# Limits of the choked blowdown law for a hydrogen cylinder

Dear colleague,

Your cylinder empties through a restrictive flow orifice, and three dimensionless numbers besides $\gamma$ settle how its pressure falls: the elapsed time over an emptying time $\tau$, the initial pressure over the pressure at which choking ends, and a heat-exchange number $\kappa$. The adiabatic law is the case $\kappa=0$. For your orifice and the wall conductance assumed below, $\kappa$ exceeds 1, and to first order in $1/\kappa$ the pressure at $t=\tau$, $2\tau$ and $4\tau$ is closer to the isothermal law than to the adiabatic one.

## Premises and the law

The gas is ideal with constant $\gamma=c_p/c_v$. It is uniform and almost at rest in the volume $V$. The flow through the orifice is quasi-steady and isentropic up to the throat, and a constant discharge coefficient $C_d$ multiplies the area $A=\pi d^2/4$. Pressures are absolute. The subscript 0 marks the initial state, $m$ is the molecular mass, and

$$a_0=\sqrt{\gamma k_BT_0/m},\quad g=\gamma-1,\quad p=\frac{P}{P_0},\quad r=\frac{\rho}{\rho_0},\quad \theta=\frac{T}{T_0}.$$

Let $z$ be the throat density over the cylinder density, and $a$ the sound speed in the cylinder. Energy conservation gives the mass flux $\rho a\,z\sqrt{2(1-z^{g})/g}$. It is largest at $z^{g}=2/(\gamma+1)$, where the flow is sonic, and its value there is $\rho aG$ with

$$G=\left(\frac{2}{\gamma+1}\right)^{(\gamma+1)/(2(\gamma-1))}.$$

The mass balance is $V\,d\rho/dt=-C_dA\,G\rho a$. Without heat exchange the remaining gas expands isentropically, so $a=a_0r^{g/2}$. With $s=t/\tau$,

$$\frac{dr}{ds}=-r^{(\gamma+1)/2},\qquad \tau=\frac{V}{C_dA\,a_0G}.$$

Separating variables gives $r^{-g/2}=1+gs/2\equiv x$. Since $p=r^\gamma$ and $\theta=r^{g}$,

$$p=x^{-2\gamma/g},\qquad \theta=x^{-2},\qquad x=1+\frac{(\gamma-1)t}{2\tau}.$$

## Dimensional analysis

The dimensional quantities are $P,P_0,\rho_0,V,C_dA,t$ and the back pressure $P_b$. Seven quantities in three base dimensions leave four groups: $P/P_0$, $P_b/P_0$, $ta_0/V^{1/3}$ and $C_dA/V^{2/3}$. The mass balance contains $V$ and $C_dA$ as a ratio, so the last two groups merge into their product $ta_0C_dA/V$. Choking removes $P_b$ from the flow rate, and $P_b$ then fixes the end of the choked stage alone.

Heat exchange adds one group. Take a wall held at $T_0$ and a constant conductance $K$ between wall and gas. The ratio of $\tau$ to the thermal relaxation time of the full gas charge is

$$\kappa=\frac{gKT_0\tau}{P_0V}=\frac{gKT_0}{P_0C_dA\,a_0G}.$$

With $N$ the initial pressure over the pressure at which choking ends, the exponents at fixed $\gamma$ are:

| Parameter | $\tau$ | $\kappa$ | $N$ |
|---|---|---|---|
| $d$ | $-2$ | $-2$ | 0 |
| $C_d$ | $-1$ | $-1$ | 0 |
| $V$ (fixed $K$) | 1 | 0 | 0 |
| $P_0$ | 0 | $-1$ | 1 |
| $P_b$ | 0 | 0 | $-1$ |
| $T_0$ | $-1/2$ | $1/2$ | 0 |
| $m$ | $1/2$ | $1/2$ | 0 |
| $K$ | 0 | 1 | 0 |

## Short and long times

For $s\ll1$, expansion of the law gives

$$p=1-\gamma s+\frac{\gamma(3\gamma-1)}{4}s^2+O(s^3).$$

The initial fractional pressure loss rate is $\gamma/\tau$, while the fractional mass loss rate is $1/\tau$. The difference is the cooling.

For long times, factor $gs/2$ out of $x$:

$$p=\left(\frac{gs}{2}\right)^{-2\gamma/g}\left[1-\frac{4\gamma}{g^2s}+O(s^{-2})\right].$$

The two terms of $x$ are equal at $s=2/g$, which marks the crossover. The power law sets in later, because its correction is small for $s\gg4\gamma/g^2$. With an assumed $\gamma=$ 1.4 for hydrogen, these two times are 5 $\tau$ and 35 $\tau$.

## The range of $\gamma$

As $\gamma\to1$ at fixed $s$,

$$\ln p=-s+\frac{g\,s(s-4)}{4}+O(g^2).$$

The limit is the exponential $e^{-s}$. The correction lowers the pressure before $s=4$ and raises it afterwards. The expansion requires $gs\ll1$, so its border is again $s\sim2/g$.

A classical ideal gas has $c_v\ge 3k_B/2$ per molecule, hence $\gamma\le5/3$. Near this upper end,

$$\ln p\simeq-5\ln\left(1+\frac s3\right)-\left(\frac53-\gamma\right)\left[\frac92\ln\left(1+\frac s3\right)-\frac{5s}{2(1+s/3)}\right].$$

The clock itself also depends on $\gamma$. At fixed $T_0$ and $m$, $1/\tau$ is proportional to $\sqrt\gamma\,G$, and for small $g$

$$\sqrt\gamma\,G=e^{-1/2}\left[1+\frac{3g}{8}+O(g^2)\right].$$

## Initial pressure and back pressure

Choking ends when the cylinder reaches $P_c=P_b[(\gamma+1)/2]^{\gamma/g}$. With $N=P_0/P_c$, the law gives the end of its own validity:

$$s_c=\frac2g\left(N^{g/(2\gamma)}-1\right).$$

For a cylinder that starts barely choked, set $\delta=1-1/N\ll1$. Then

$$s_c=\frac{\delta}{\gamma}+\frac{3\gamma-1}{4\gamma^2}\delta^2+O(\delta^3).$$

For large $N$ the leading term is $(2/g)N^{g/(2\gamma)}$, and the correction is the constant $-2/g$. The crossover $s_c=2/g$ lies at $N=2^{2\gamma/g}$, which is 128 for the assumed $\gamma$. Below this ratio the choked stage ends before the long-time regime begins.

## Weak heat exchange

With heat exchange, the mass and energy balances read

$$\frac{dr}{ds}=-r\theta^{1/2},\qquad r\frac{d\theta}{ds}=-g\,r\theta^{3/2}+\kappa(1-\theta).$$

Define $\sigma=\theta r^{-g}$, which stays at 1 in isentropic expansion. The balances give

$$\frac{d\ln\sigma}{ds}=\frac{\kappa(1-\theta)}{r\theta},\qquad \frac{d}{ds}r^{-g/2}=\frac g2\,\sigma^{1/2}.$$

Insert the adiabatic solution on the right of the first equation. To first order, $\sigma=1+\kappa S$ with

$$S(s)=\int_0^s(x^2-1)\,x^{2/g}\,ds'.$$

The second equation then gives $r$, and $p=\sigma r^\gamma$ becomes

$$p=x^{-2\gamma/g}\,[1+\kappa B(s)],\qquad B=S-\frac{\gamma}{2x}\int_0^sS\,ds'.$$

At early times $B\simeq gs^2/2$. At late times

$$B\simeq\frac{1+3g}{(2+3g)(1+2g)}\,x^{3+2/g}.$$

This grows without bound, so for any $\kappa>0$ the adiabatic law fails if choking lasts long enough. The gas charge thins while $K$ stays constant, and the wall gains control. Adiabatic behaviour up to the end of choking requires $\kappa B(s_c)\ll1$, a stronger demand than $\kappa\ll1$ when $B(s_c)>1$.

## Strong heat exchange

For $\kappa\gg1$ the energy balance makes the temperature follow the density: $\theta=1-gr/\kappa$ to first order. The mass balance then gives

$$r=e^{-s}\left[1+\frac{g(1-e^{-s})}{2\kappa}\right],\qquad p=e^{-s}\left[1+\frac{g(1-3e^{-s})}{2\kappa}\right].$$

These forms hold after an initial layer of duration $s\sim1/\kappa$, in which the gas first cools. The temperature deviation there is of order $1/\kappa$, so the layer changes $r$ at order $1/\kappa^2$. The pressure correction changes sign at $s=\ln3$. Setting $p=1/N$ gives the end of choking on this side:

$$s_c=\ln N+\frac{g(1-3/N)}{2\kappa}+O(\kappa^{-2}).$$

At $\kappa=1$ the thermal relaxation time of the full gas charge equals $\tau$, while the adiabatic law up to the end of choking requires $\kappa B(s_c)\ll1$. Since $\kappa\propto d^{-2}$, small orifices lead to isothermal emptying and large ones to adiabatic emptying.

## Your cylinder

I take $d=$ 0.25 mm, $V=$ 0.05 m³, $P_0=$ 15 MPa, $P_b=$ 0.1 MPa, $T_0=$ 295 K and $m=$ 2.016 amu. Besides $\gamma$, I assume $C_d=$ 0.85 and $K=$ 20 W/K. The results below belong to this model.

The initial sound speed is 1310 m/s and $G=$ 0.579, so $\tau=$ 1590 s. The initial release rate is $\rho_0V/\tau=$ 389 mg/s. The sound transit time $V^{1/3}/a_0$ is 0.282 ms, less than a thousandth of $\tau$, which agrees with the premise of uniform pressure.

Choking ends at $P_c=$ 0.189 MPa, so $N=$ 79.2. This is below the crossover ratio. With the same back pressure, the crossover would need $P_0=$ 24.2 MPa.

The adiabatic law gives $s_c=$ 4.34, or 6880 s. By then 95.6 % of the gas has left, and the remainder is at 84.6 K.

The heat-exchange number is $\kappa=$ 4.99, which is above 1. To first order in $1/\kappa$, choking ends at 7000 s. The table compares the two limits with the first-order result for the assumed wall:

| $t/\tau$ | $t$ (s) | $P$ adiabatic (MPa) | $P$ isothermal (MPa) | $P$ with wall (MPa) | $T$ adiabatic (K) | $T$ with wall (K) |
|---|---|---|---|---|---|---|
| 1 | 1590 | 4.19 | 5.52 | 5.50 | 205 | 286 |
| 2 | 3170 | 1.42 | 2.03 | 2.08 | 151 | 292 |
| 4 | 6350 | 0.245 | 0.275 | 0.285 | 91.0 | 295 |

The adiabatic and isothermal pressure curves cross at $s=$ 4.47, after choking has ended. Throughout the choked stage the adiabatic pressure is therefore the lower of the two.

The adiabatic and isothermal pressures are compared in the figure with the first-order result for the assumed wall, from $t=\tau$ to shortly before choking ends, at fixed $P_0=$ 15 MPa, $\gamma=$ 1.4 and $\kappa=$ 4.99. The curve with the wall stays close to the isothermal one, and the adiabatic curve runs below both.

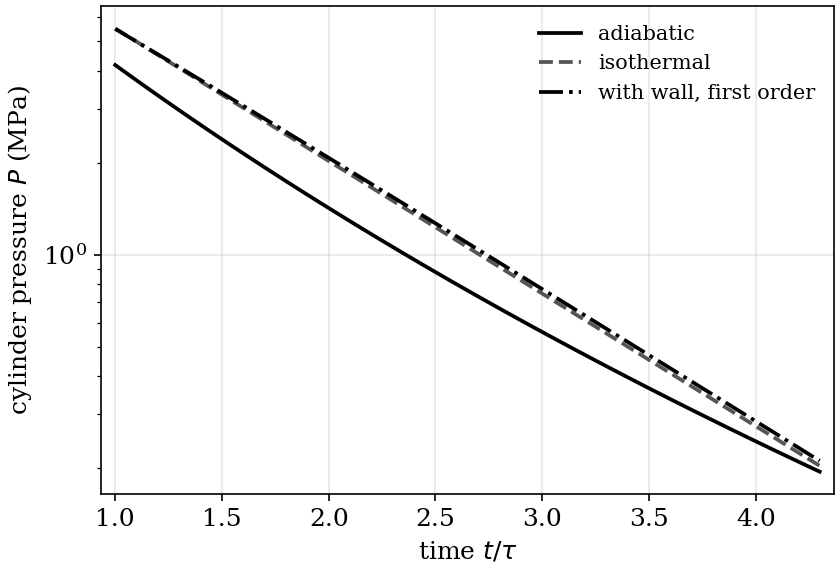

At fixed $K$ and $P_0$, $\kappa=1$ corresponds to an orifice of 0.559 mm. The adiabatic condition is stricter: $B(s_c)=$ 38.6, and $\kappa B(s_c)=1$ corresponds to 3.47 mm. The adiabatic law describes the whole choked stage for diameters well above this second value, as long as $d\ll V^{1/3}$ keeps the gas uniform. For your 0.25 mm orifice, the gas temperature at $t=\tau$ distinguishes the adiabatic model from the model with the assumed wall: the adiabatic model predicts a drop of 90.1 K, and the model with the assumed wall a drop of 8.69 K.